OVERETCH NEEDED TO CLEAR MANY HOLES WITH RANDOM CLEARING TIMES

1. Statement

Memory channel holes are etched through a stack of alternating oxide and nitride layers. Hole i clears at the time Tᵢ, when the etch front leaves the last layer and reaches the silicon landing below. At a time t the hole is called uncleared if Tᵢ > t.

Premises. The N clearing times are independent and Gaussian, with common mean t₀ and common standard deviation σ = s t₀. The number s is the relative deviation. All holes are etched for the same time t.

Conventions. The stop time is written t = t₀(1 + zs). The overetch is counted from the mean clearing time: it is zs as a fraction of t₀, and zσ as a time. Further,

φ(z) = exp(−z²/2)/√(2π),
Q(z) = ½ erfc(z/√2),
L = ln(N/m),

where m is the expected number of uncleared holes at the stop time, 0 < m < N, and ln is the natural logarithm.

Result A. The overetch follows from

N Q(z) = m, or z = √2 erfc⁻¹(2m/N).

Result B. As N/m → ∞,

z/√(2L) → 1, and more closely z² = 2L − ln(4πL) + o(1).

Result C. Two holes already contain the whole relation. For N = 2 it reads

erfc(z/√2) = m₂,

with m₂ the expected number uncleared in the pair. A field of N holes with m expected uncleared needs the same z as a pair with m₂ = 2m/N.

2. The smallest model: two holes

Each hole is uncleared at time t with probability Q = Q(z). Independence gives three outcomes:

uncleared holes | probability
0 | (1 − Q)²
1 | 2Q(1 − Q)
2 | Q²

The expected number uncleared is

m₂ = 1·2Q(1 − Q) + 2·Q² = 2Q = erfc(z/√2).

The function erfc falls strictly from 2 to 0 along the real axis, so each m₂ between 0 and 2 belongs to one z:

z = √2 erfc⁻¹(m₂).

This is the closed solution of the model.

Numbers for the stack. Let the stack have 100 oxide–nitride pairs. The assumed mean time to cut one layer is 6 s for oxide and 5 s for nitride. Means add, so t₀ = 1100 s. With an assumed relative deviation s = 0.04, σ = 44 s.

Let the pair be allowed m₂ = 0.1 uncleared holes on average. Then z = 1.64, the overetch is 6.58 % of the mean time, or 72.4 s, and the etch stops at 1170 s. Both holes are then cleared with probability (1 − m₂/2)² = 0.9025.

What independence does. Suppose instead that the two holes clear at the same random moment, T₁ = T₂. The outcomes are now 0 uncleared with probability 1 − Q and 2 uncleared with probability Q. The expected number is again 2Q, so z is unchanged. The probability that both are cleared becomes 1 − m₂/2 = 0.9500. The expected number therefore fixes the overetch without regard to this correlation, while the probability of complete clearing depends on it.

The mean time of the later hole. For independent holes,

max(T₁, T₂) = (T₁ + T₂)/2 + |T₁ − T₂|/2.

The difference T₁ − T₂ is Gaussian with mean zero and standard deviation √2 σ. A Gaussian of mean zero and standard deviation a has mean absolute value a√(2/π). Hence

E[max(T₁, T₂)] = t₀ + σ/√π.

Stopping at this time means z = 1/√π, and the expected number still uncleared is erfc(1/√(2π)) = 0.573. The mean time of the last clearing and the time for a prescribed small m₂ are thus two different stop criteria.

3. From two holes to N holes

Proof of Result A. Let Uᵢ = 1 if hole i is uncleared at t, and Uᵢ = 0 otherwise. With Tᵢ = t₀(1 + sXᵢ), Xᵢ is a standard Gaussian variable, and Tᵢ > t means Xᵢ > z. Therefore

E[Uᵢ] = ∫ from z to ∞ of φ(u) du = ½ erfc(z/√2) = Q(z).

The expected value of a sum is the sum of the expected values, so

m = E[U₁ + … + U_N] = N Q(z).

This proves Result A for every m between 0 and N. For m < N/2 the solution has z > 0 and the etch runs past the mean time. For m = N/2 it stops at the mean time.

Proof of Result C. Setting N = 2 gives m₂ = 2Q(z). Two settings have equal z when they have equal Q, that is, when m₂/2 = m/N. The same follows by counting: for even N the field consists of N/2 pairs, each pair contributes m₂, and (N/2)m₂ = m. The general law is the two-hole law added up over pairs.

Probability of complete clearing. For independent holes all are cleared with probability

p = (1 − m/N)^N.

Bernoulli's inequality gives p ≥ 1 − m, and ln(1 − x) ≤ −x for 0 ≤ x < 1 gives p ≤ exp(−m). A demanded probability p₀ between 0 and 1 is therefore met by choosing m = 1 − p₀ in Result A.

4. Proof of the growth law

Upper bound on Q. For z > 0 the factor u/z exceeds 1 throughout u > z, so

Q(z) < ∫ from z to ∞ of (u/z) φ(u) du = φ(z)/z.

Lower bound on Q. Put g(z) = Q(z) − zφ(z)/(1 + z²). With Q′ = −φ and φ′ = −zφ,

g′(z) = −φ − φ(1 − z²)/(1 + z²)² + z²φ/(1 + z²)
= −2φ(z)/(1 + z²)².

So g falls strictly, and it tends to 0 for z → ∞. It is therefore positive, and together

zφ(z)/(1 + z²) < Q(z) < φ(z)/z for z > 0.

Taking logarithms. By Result A, L = −ln Q(z). The two bounds become

z²/2 + ln z + ½ ln(2π) < L < z²/2 + ln z + ½ ln(2π) + ln(1 + 1/z²).

As N/m → ∞, Q → 0 and hence z → ∞. Division by z²/2 gives 2L/z² → 1, which is the first part of Result B. The bounds also give

z² = 2L − 2 ln z − ln(2π) + o(1).

Because z²/(2L) → 1, 2 ln z = ln(2L) + o(1). Inserting this yields

z² = 2L − ln(2L) − ln(2π) + o(1) = 2L − ln(4πL) + o(1),

which is the second part.

The simple root lies on the safe side. Substituting u = z + v in the integral for Q gives, for z ≥ 0,

Q(z) = exp(−z²/2) ∫ from 0 to ∞ of φ(v) exp(−zv) dv ≤ ½ exp(−z²/2).

Hence z ≤ √(2 ln(N/(2m))) < √(2L) whenever m ≤ N/2. An overetch of s√(2L) thus leaves fewer than m holes uncleared on average. In the two-hole model the first of these bounds takes the short form z ≤ √(2 ln(1/m₂)) for m₂ ≤ 1.

5. Comparison with numbers

The first row below is the pair of Section 2. The other rows are larger values of N/m, each with the m₂ of the pair that has the same z. The column "root" is √(2L), and "refined" is √(2L − ln(4πL)).

N/m | m₂ of the pair | z | root | z/root | refined
20 | 0.1 | 1.64 | 2.45 | 0.672 | 1.54
10³ | 0.00200 | 3.09 | 3.72 | 0.831 | 3.06
10⁶ | 2.00 × 10⁻⁶ | 4.75 | 5.26 | 0.904 | 4.74
1.00 × 10⁹ | 2.00 × 10⁻⁹ | 6.00 | 6.44 | 0.932 | 5.99

The ratio z/root rises from row to row, in agreement with its limit 1. In each row the refined form is closer to z than the root is.

The plot below shows z from Result A against N/m, together with the root and the refined form; none of the three depends on t₀ or s. The root lies clearly above z throughout, while the refined form runs slightly below z and draws closer to it as N/m grows.

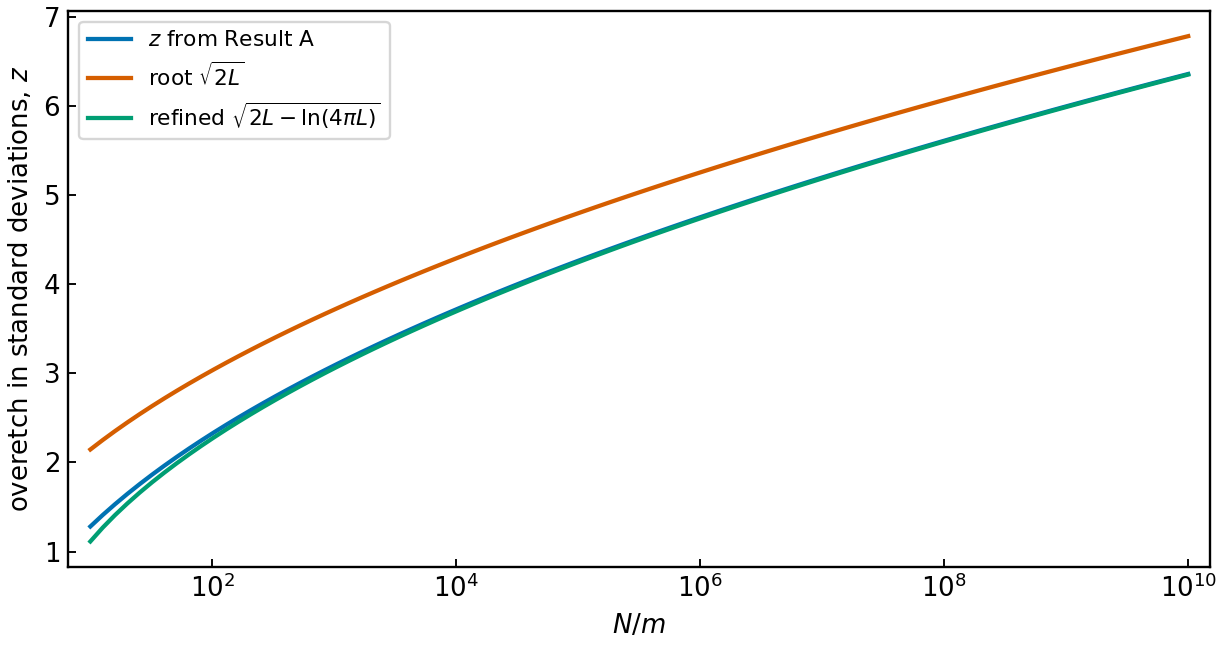

The field of holes. The last row stands for N = 10⁹ holes with m = 1 expected uncleared. With the assumed stack times and relative deviation of Section 2:

- The overetch is zs = 24.0 % of the mean time, or 264 s.
- The etch stops at 1360 s.
- The root √(2L) in place of z would add 19.4 s and leave 0.0606 holes uncleared on average.

An expectation of m = 1 does not secure a fully cleared field: the probability that every hole is cleared is at most exp(−m) = 0.368. If it is to be at least 0.99, the choice m = 1 − p₀ = 0.0100 suffices. It gives z = 6.71 and an overetch of 295 s.

Negative times. A Gaussian variable also takes values Tᵢ < 0, with probability Q(1/s) per hole. For the assumed s the expected number of such holes in the field is 3.06 × 10⁻¹²⁹. The probability that the field contains any is no larger than this number.

6. Consequences for the etch

More holes. From L = −ln Q follows dL/dz = φ/Q, and so

dz/dL = Q(z)/φ(z) < 1/z for z > 0.

Ten times as many holes at the same m raise L by ln 10. Since z grows along the way, the added z is less than ln(10)/z, with z taken before the increase. For the field above the bound is 0.384, and the solution of Result A rises by 0.364, which costs 16.0 s.

Less spread. At fixed N, m and t₀ the number z does not depend on s, so halving s halves the overetch. To halve it at unchanged s by tolerating uncleared holes, z must drop to z/2, and the expected number uncleared becomes N Q(z/2). For the field above this is 1.35 × 10⁶ holes instead of 1.

Exposure of the landing. A hole that clears at Tᵢ < t exposes its silicon landing for the time t − Tᵢ; an uncleared hole exposes it for zero time. The mean exposure per hole is

E = σ ∫ from −∞ to z of (z − u) φ(u) du = σ[z(1 − Q(z)) + φ(z)].

The integral uses ∫ from −∞ to z of uφ(u) du = −φ(z). The bounds of Section 4 give 0 < φ − zQ < φ/(1 + z²) for z > 0, and therefore

zσ < E < σ[z + φ(z)/(1 + z²)].

The mean exposure thus approaches the overetch time zσ as N/m grows. For the pair of Section 2, zσ = 72.37 s and E = 73.29 s. For the field, E = 264 s.

If an exposed landing is removed at a constant rate, assumed here to be 0.1 nm/s, its mean recess is this rate times E: 7.33 nm for the pair and 26.4 nm for the field. At a fixed removal rate the mean recess thus inherits the growth of Result B: divided by the rate and by σ√(2L), it tends to 1 as N/m → ∞.